## Model and conventions

A hydrogen atom of mass $m$ moves parallel to a surface in a threefold site. The surface atoms are held fixed and the motion along the surface normal is left out. The site has a threefold axis at the origin of the lateral coordinates $(X,Y)$ and a mirror plane that sends $X$ to $-X$. The potential is taken up to third degree.

Put $Z=X+iY$. A monomial $Z^p\bar Z^q$ is invariant under the threefold rotation when $p-q$ is a multiple of 3. This leaves $Z\bar Z$ in second degree and $Z^3,\bar Z^3$ in third degree, and no linear term. The mirror sends $Z$ to $-\bar Z$, so it keeps $\operatorname{Im}Z^3$ and reverses $\operatorname{Re}Z^3$. Therefore

$$U=\tfrac12 m\omega^2(X^2+Y^2)+g\left(X^2Y-\tfrac13Y^3\right),$$

because $\operatorname{Im}Z^3=3X^2Y-Y^3$. With lengths in units of $\ell=\sqrt{\hbar/(m\omega)}$, momenta in units of $\hbar/\ell$ and energies in units of $\hbar\omega$, the Hamiltonian is that of Hénon and Heiles:

$$H=H_0+\lambda V,\qquad H_0=\tfrac12(p_x^2+p_y^2+x^2+y^2),\qquad V=x^2y-\tfrac13y^3,\qquad \lambda=\frac{g\ell^3}{\hbar\omega}.$$

In these units $\hbar=1$. The potential is unbounded below, so the quantum energies are understood as formal power series in $\lambda$, the Rayleigh–Schrödinger series.

The classical and the quantum calculation run in parallel if one bracket serves both. Let $[\![f,g]\!]$ stand for the commutator $[f,g]$ in quantum mechanics and for $i\{f,g\}$ in classical mechanics, with $\{x,p_x\}=1$. Both versions are bilinear and antisymmetric, obey the Jacobi identity, and act as derivations on products. Write $\mathrm{ad}_fg=[\![f,g]\!]$. A dagger means complex conjugation in the classical case.

## Circular modes

With $a_x=(x+ip_x)/\sqrt2$ and $a_y=(y+ip_y)/\sqrt2$, define

$$a=\frac{a_x-ia_y}{\sqrt2},\qquad b=\frac{a_x+ia_y}{\sqrt2}.$$

Then $[\![a,a^\dagger]\!]=[\![b,b^\dagger]\!]=1$, and the brackets between the two modes vanish. Let $J_+$ and $J_-$ be the classical actions $|a|^2$ and $|b|^2$, or the operators $a^\dagger a+\frac12$ and $b^\dagger b+\frac12$. In both cases

$$I\equiv H_0=J_++J_-,\qquad L\equiv xp_y-yp_x=J_+-J_-.$$

The coordinates give $x+iy=a^\dagger+b$. Its two terms commute, so

$$V=\frac{v-v^\dagger}{6i},\qquad v=(a^\dagger+b)^3.$$

Sort $V$ by its bracket with $H_0$, $[\![H_0,V_k]\!]=kV_k$. Each factor $a^\dagger$ or $b^\dagger$ adds 1 to $k$, and each factor $a$ or $b$ subtracts 1. The four parts are

$$V_3=\frac{a^{\dagger3}-b^{\dagger3}}{6i},\quad V_1=\frac{a^{\dagger2}b-ab^{\dagger2}}{2i},\quad V_{-1}=\frac{a^\dagger b^2-a^2b^\dagger}{2i},\quad V_{-3}=\frac{b^3-a^3}{6i}.$$

There is no part with $k=0$, so the first-order term of the normal form vanishes.

## Removing the cubic term

A Birkhoff–Gustavson normal form is a Hamiltonian $K$, obtained from $H$ by a canonical transformation, whose terms all have zero bracket with $H_0$. Choose

$$S_1=\sum_k\frac{V_k}{k},\qquad\text{so that}\qquad [\![S_1,H_0]\!]=-V.$$

Since $V_k^\dagger=V_{-k}$, the generator satisfies $S_1^\dagger=-S_1$. The map $e^{\lambda\,\mathrm{ad}_{S_1}}$ is therefore a real canonical transformation classically and a unitary one in quantum mechanics, order by order in $\lambda$.

The coefficient of $\lambda^n$ in $e^{\lambda\,\mathrm{ad}_{S_1}}(H_0+\lambda V)$ is

$$\frac{\mathrm{ad}_{S_1}^nH_0}{n!}+\frac{\mathrm{ad}_{S_1}^{n-1}V}{(n-1)!}=\left(\frac1{(n-1)!}-\frac1{n!}\right)\mathrm{ad}_{S_1}^{n-1}V .$$

It is zero for $n=1$. Hence the transformed Hamiltonian is $H_0+\lambda^2F_2+\lambda^3F_3+\lambda^4F_4+\dots$ with

$$F_2=\tfrac12\,\mathrm{ad}_{S_1}V,\qquad F_3=\tfrac13\,\mathrm{ad}_{S_1}^2V,\qquad F_4=\tfrac18\,\mathrm{ad}_{S_1}^3V.$$

A second transformation, with generator $\lambda^2S_2$ and $S_2=\sum_{k\ne0}(F_2)_k/k$, removes the parts of $F_2$ with $k\neq0$. It leaves the part with $k=0$:

$$K_2=\frac12\sum_k\frac{[\![V_k,V_{-k}]\!]}{k}=\sum_{k>0}\frac{[\![V_k,V_{-k}]\!]}{k}=\tfrac13[\![V_3,V_{-3}]\!]+[\![V_1,V_{-1}]\!].$$

The middle step uses that the terms $k$ and $-k$ are equal.

## The second-order term

**The part with $k=3$.** The functions $a^{\dagger3}$ and $b^3$ have zero bracket, as do $b^{\dagger3}$ and $a^3$. Thus

$$[\![V_3,V_{-3}]\!]=\tfrac1{36}\left([\![a^{\dagger3},a^3]\!]+[\![b^{\dagger3},b^3]\!]\right).$$

In quantum mechanics, with $n_+=a^\dagger a=J_+-\frac12$,

$$[a^{\dagger3},a^3]=n_+(n_+-1)(n_+-2)-(n_++1)(n_++2)(n_++3)$$
$$=(J_+-\tfrac12)(J_+-\tfrac32)(J_+-\tfrac52)-(J_++\tfrac12)(J_++\tfrac32)(J_++\tfrac52)=-9J_+^2-\tfrac{15}4 .$$

The odd powers of $J_+$ cancel in the last step. The classical bracket gives $-(3a^{\dagger2})(3a^2)=-9J_+^2$. The mode $b$ follows by replacing $J_+$ with $J_-$.

**The part with $k=1$.** The bracket of $a^{\dagger2}b$ with $a^\dagger b^2$ vanishes, since $a^\dagger$ and $b$ commute. The bracket of $ab^{\dagger2}$ with $a^2b^\dagger$ vanishes likewise. There remains

$$[\![V_1,V_{-1}]\!]=\tfrac14\left([\![a^{\dagger2}b,a^2b^\dagger]\!]+[\![ab^{\dagger2},a^\dagger b^2]\!]\right).$$

The first quantum commutator is

$$(J_+-\tfrac12)(J_+-\tfrac32)(J_-+\tfrac12)-(J_++\tfrac12)(J_++\tfrac32)(J_--\tfrac12).$$

Insert $(J_+\mp\frac12)(J_+\mp\frac32)=J_+^2+\frac34\mp2J_+$. The result is $J_+^2-4J_+J_-+\frac34$. The classical bracket gives $J_+^2-4J_+J_-$. The second commutator is the first with $J_+$ and $J_-$ exchanged.

**Sum.** Let $\kappa=1$ in quantum mechanics and $\kappa=0$ in classical mechanics. Then

$$K_2=\tfrac1{108}\left[-9(J_+^2+J_-^2)-\tfrac{15}2\kappa\right]+\tfrac14\left[J_+^2+J_-^2-8J_+J_-+\tfrac32\kappa\right]$$
$$=\tfrac16(J_+^2+J_-^2)-2J_+J_-+\tfrac{11}{36}\kappa .$$

Here $J_+^2+J_-^2=\frac12(I^2+L^2)$ and $J_+J_-=\frac14(I^2-L^2)$. Therefore

$$\boxed{K=I-\frac{\lambda^2}{12}\left(5I^2-7L^2\right)+\frac{11}{36}\kappa\lambda^2+\dots}$$

With $\kappa=0$ this is the classical normal form through fourth degree in the phase-space variables. It depends on $I$ and $L$ alone, and these have zero mutual bracket, so the truncated system is integrable.

## EBK quantisation and quantum second order

On a torus of the truncated classical system, $J_+$ and $J_-$ are fixed and the phases of $a$ and $b$ run freely. Take the two loops on which one phase turns once while the other stays fixed. Canonical transformations preserve the loop integrals of $\mathbf p\cdot d\mathbf q$, which equal $2\pi J_+$ and $2\pi J_-$.

The Maslov index of each loop is 2. To see this, treat $a$ and $b$ as the amplitudes of two oscillators with their own canonical pairs. The torus is then a product of two circles, and each loop meets two turning points. The passage to $(x,y,p_x,p_y)$ is a linear canonical map. The group of such maps is connected, and an integer that varies continuously is constant, so the index is unchanged. The same argument covers the transformation generated by $S_1$ and $S_2$, which is joined continuously to the identity by letting $\lambda$ grow from zero.

The Einstein–Brillouin–Keller conditions $2\pi J_\pm=2\pi(n_\pm+\frac24)$ thus give

$$I=N+1,\qquad L=l,\qquad N=n_++n_-,\qquad l=n_+-n_-,$$

with $l=-N,-N+2,\dots,N$. The semiclassical energies are

$$E^{\rm EBK}_{N,l}=N+1-\frac{\lambda^2}{12}\left[5(N+1)^2-7l^2\right].$$

In quantum mechanics the number states $|n_+,n_-\rangle$ are eigenstates of the operators $I$ and $L$, with the eigenvalues $N+1$ and $l$. The operator $K_2$ is diagonal in them, so second-order degenerate perturbation theory is already solved:

$$E^{(2)}_{N,l}=E^{\rm EBK}_{N,l}+\frac{11}{36}\lambda^2 .$$

The difference is the same for every level. Excitation energies from EBK quantisation and from quantum second-order theory therefore coincide at this order:

$$E_{N,l}-E_{0,0}=N-\frac{\lambda^2}{12}\left[5(N+1)^2-5-7l^2\right].$$

## The first splitting of $l=+3$ and $l=-3$

The second-order energies depend on $l^2$, so $l$ and $-l$ remain degenerate. A term of order $\lambda^n$ in the transformed Hamiltonian has degree $n+2$. For odd $n$ this degree is odd, $k$ is odd, and no part with $k=0$ exists. The next term of the normal form is therefore $\lambda^4K_4$.

**Which terms contribute.** Write $\alpha=a^\dagger$ and $\beta=b$. These commute, and each raises $L$ by 1. Dividing the parts of $V$ by $k$ gives

$$S_1=\frac{s+s^\dagger}{6i},\qquad s=\tfrac13\alpha^3+3\alpha^2\beta-3\alpha\beta^2-\tfrac13\beta^3,\qquad v=(\alpha+\beta)^3 .$$

Both $s$ and $v$ raise $L$ by 3, and $[\![s,v]\!]=0$. Hence $F_2$, and with it $S_2$, conserves $L$. The second transformation adds to order $\lambda^4$ brackets of $S_2$ with $F_2$ and $K_2$, which also conserve $L$. The removal of $F_3$ first acts back at order $\lambda^5$. A change of $L$ by 6 at order $\lambda^4$ can come from $F_4$ alone.

In $F_4$ such a change needs three raising factors and one lowering factor. Nested brackets that contain $[\![s,v]\!]$ drop out, and the raising part of $\mathrm{ad}_{S_1}^3V$ is

$$\frac1{6^4}\left(-\mathrm{ad}_s^3v^\dagger-\mathrm{ad}_s^2\,\mathrm{ad}_v s^\dagger\right).$$

The second term uses $[\![s^\dagger,v]\!]=-\mathrm{ad}_vs^\dagger$.

**Evaluating the brackets.** For any polynomial $f(\alpha,\beta)$,

$$\mathrm{ad}_fa=-\partial_\alpha f,\qquad \mathrm{ad}_fb^\dagger=\partial_\beta f .$$

Both results commute with $\alpha$ and $\beta$. In a cubic form $C(a,b^\dagger)$ three brackets must therefore act on three different factors, which can happen in $3!$ ways:

$$\mathrm{ad}_f^3C=6\,C(-\partial_\alpha f,\partial_\beta f).$$

Put $f=s+\epsilon v$ and compare the terms linear in $\epsilon$. Since $\mathrm{ad}_s$ and $\mathrm{ad}_v$ commute,

$$\mathrm{ad}_s^2\,\mathrm{ad}_vC=2\left(-\partial_\alpha v\,\frac{\partial C}{\partial a}+\partial_\beta v\,\frac{\partial C}{\partial b^\dagger}\right)_{a=-P,\;b^\dagger=Q},$$

with

$$P=\partial_\alpha s=\alpha^2+6\alpha\beta-3\beta^2,\qquad Q=\partial_\beta s=3\alpha^2-6\alpha\beta-\beta^2 .$$

For $C=v^\dagger=(a+b^\dagger)^3$ the first rule gives

$$\mathrm{ad}_s^3v^\dagger=6(Q-P)^3=48(\alpha^2-6\alpha\beta+\beta^2)^3 .$$

For $C=s^\dagger=\frac13a^3+3a^2b^\dagger-3ab^{\dagger2}-\frac13b^{\dagger3}$, the difference of derivatives is

$$\frac{\partial C}{\partial b^\dagger}-\frac{\partial C}{\partial a}=2a^2-12ab^\dagger+2b^{\dagger2}.$$

With $\partial_\alpha v=\partial_\beta v=3(\alpha+\beta)^2$ the second rule gives

$$\mathrm{ad}_s^2\,\mathrm{ad}_vs^\dagger=12(\alpha+\beta)^2(P^2+6PQ+Q^2)$$
$$=48(\alpha+\beta)^2(7\alpha^4+12\alpha^3\beta-54\alpha^2\beta^2+12\alpha\beta^3+7\beta^4).$$

**The resonant coefficient.** The part with $k=0$ is the monomial $\alpha^3\beta^3$. Its coefficient in $(\alpha^2-6\alpha\beta+\beta^2)^3$ is $(-6)^3+6(-6)=-42\cdot6$. In the second product, without the factor 48, it is $12-2\cdot54+12=-14\cdot6$. With the factor $\frac18$ of $F_4$,

$$c=\frac18\cdot\frac{48}{6^4}\,(42+14)\cdot6=\frac{14}9 .$$

Together with the adjoint part,

$$K_4=\frac{14}9\left(a^{\dagger3}b^3+b^{\dagger3}a^3\right)+(\text{terms that conserve }L).$$

**The splitting.** The mirror $x\to-x$ exchanges $a$ with $-b$ and leaves $V$ and every step of the construction invariant. The terms that conserve $L$ thus have equal values at $l$ and $-l$. The first bracketed operator connects $l=-3$ with $l=+3$. With $n_-=M$ in the state $l=3$, where $M=(N-3)/2$, its matrix element is

$$\langle M+3,M|a^{\dagger3}b^3|M,M+3\rangle=(M+1)(M+2)(M+3).$$

Other states of the same shell that couple to $l=\pm3$ have $l=\pm9$. They are separated from $l=\pm3$ at order $\lambda^2$, so their coupling of order $\lambda^4$ shifts the levels at order $\lambda^6$. The eigenvalues of the two-by-two block differ by twice its off-diagonal element:

$$\boxed{\Delta_N=\frac{28}9\lambda^4(M+1)(M+2)(M+3)=\frac7{18}\lambda^4(N+1)\left[(N+1)^2-4\right]}$$

up to terms of order $\lambda^6$, for odd $N\ge3$. The splitting of $l=+3$ and $l=-3$ begins at order $\lambda^4$ with a coefficient that is not zero. In the lowest shell, $N=3$, it is $\Delta_3=\frac{56}3\lambda^4$.

## Numerical illustration: hydrogen in a threefold site of Pt(111)

Take a model of a hydrogen atom in a threefold site of Pt(111), with the mass 1.008 amu. The vibrational quantum $\hbar\omega$ = 70 meV and the cubic coefficient $g$ = 500 meV/Å³ are assumed parameters. The energies below belong to this model.

The oscillator length is $\ell=\hbar/\sqrt{m\,\hbar\omega}$ = 0.243 Å, and the coupling is $\lambda=g\ell^3/(\hbar\omega)$ = 0.103. In polar coordinates the scaled potential is $\frac12r^2+\frac13\lambda r^3\sin3\varphi$. It has saddles at $r=1/\lambda$, $\sin3\varphi=-1$, with the height $\hbar\omega/(6\lambda^2)$ = 1100 meV. The harmonic energy of the shell $N=3$, $4\hbar\omega$ = 280 meV, lies below them.

The constant that separates the two theories is $\frac{11}{36}\lambda^2\hbar\omega$ = 0.227 meV. The levels through order $\lambda^2$, in meV, are:

| $N$ | $\lvert l\rvert$ | EBK energy | Quantum second order | Excitation energy |
|---|---|---|---|---|
| 0 | 0 | 69.69 | 69.92 | 0 |
| 1 | 1 | 139.20 | 139.42 | 69.50 |
| 2 | 0 | 207.22 | 207.44 | 137.52 |
| 2 | 2 | 208.95 | 209.17 | 139.26 |
| 3 | 1 | 275.48 | 275.71 | 205.79 |
| 3 | 3 | 278.95 | 279.17 | 209.26 |

In the shell $N=3$ the pairs $|l|=3$ and $|l|=1$ are separated at order $\lambda^2$ by $\frac{14}3\lambda^2\hbar\omega$ = 3.47 meV. The pair $l=\pm3$ itself splits at order $\lambda^4$ by $\frac{56}3\lambda^4\hbar\omega$ = 0.147 meV. The ratio of the second separation to the first is $4\lambda^2$ = 0.0424.

The splitting of $l=\pm3$ grows as $g^4$, the separation of the pairs $|l|=3$ and $|l|=1$ only as $g^2$, yet the splitting remains the smaller of the two throughout the plotted range. Both are drawn at their leading order for the shell $N=3$ against the cubic coefficient $g$, with the mass 1.008 amu and $\hbar\omega$ = 70 meV held fixed. The vertical line marks the model value $g$ = 500 meV/Å³.

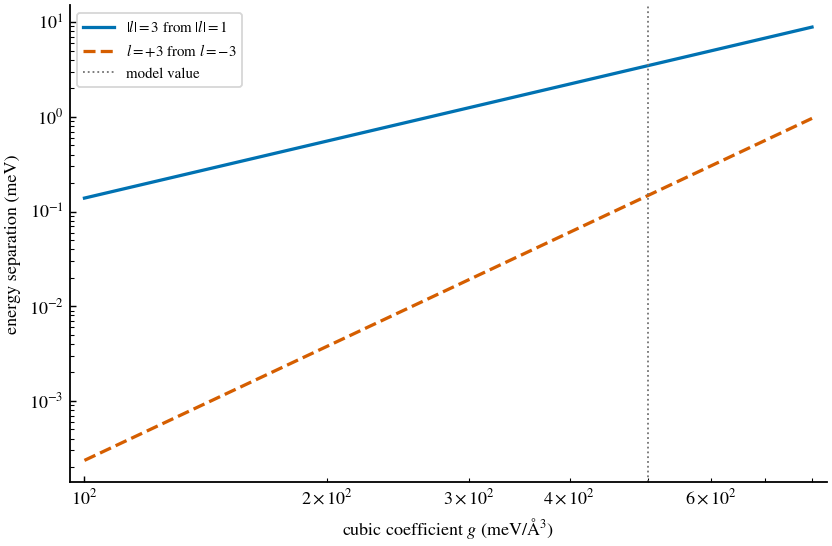

